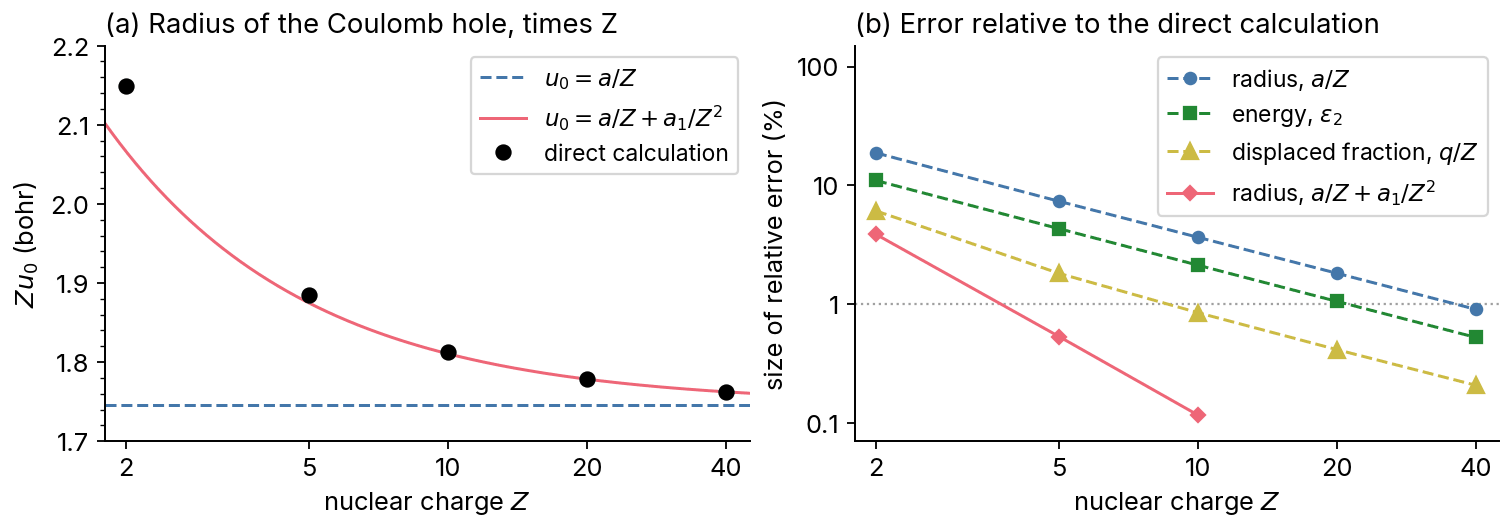

**Nilufar:** These are two-electron ions in their ground state, without relativity. Inside $u_0$, the electrons are found together less often than Hartree-Fock predicts. If I want that radius to 1%, panel (b) tells me that short formulas are for heavy ions only. Look where the blue line meets the dotted one.

**Tane:** I read the panel the other way: a short formula already works for light ions. Take the salmon line, with $a = 1.746$ and $a_1 = 0.64$ bohr.

**Nilufar:** That's the same law with a smaller error. Why should one extra term change the range so much?

**Tane:** Compare the slopes. Go from $Z=5$ to $Z=10$ on both lines.

**Nilufar:** Blue drops by half. Salmon drops by a factor of four or a little more. So the error goes from roughly $1/Z$ to roughly $1/Z^2$.

**Tane:** Now run that backwards from the salmon diamond at $Z=5$, about 0.5%.

**Nilufar:** At $Z=4$ it grows by $(5/4)^2 \approx 1.6$, to 0.8%. At $Z=3$, by $(5/3)^2 \approx 2.8$, to 1.4%. All right, the two-term formula is good enough from $Z=4$. And upwards without end?

**Tane:** Within this model, it holds as far as the points go. In panel (a) the curve still runs through the dot at $Z=20$. The one at $Z=40$ is no test, because $a_1$ was taken from it. A real ion sets an earlier limit: relativity shrinks the mean $1s$ radius by about $(Z/137)^2/3$.

**Nilufar:** That's 0.7% at $Z=20$ and reaches 1% near $Z=24$. If the hole shrinks by a similar fraction, I'd use the two-term formula from $Z=4$ to about 20.

**Tane:** And $a/Z$ alone?

**Nilufar:** In the model, only from my blue crossing, near $Z=36$. A real ion may suit it sooner: the dashed line in panel (a) lies below the dots, and relativity pulls the true radius down towards it. By your estimate they agree to 1% from about $Z=21$ to 33, but only because two errors cancel.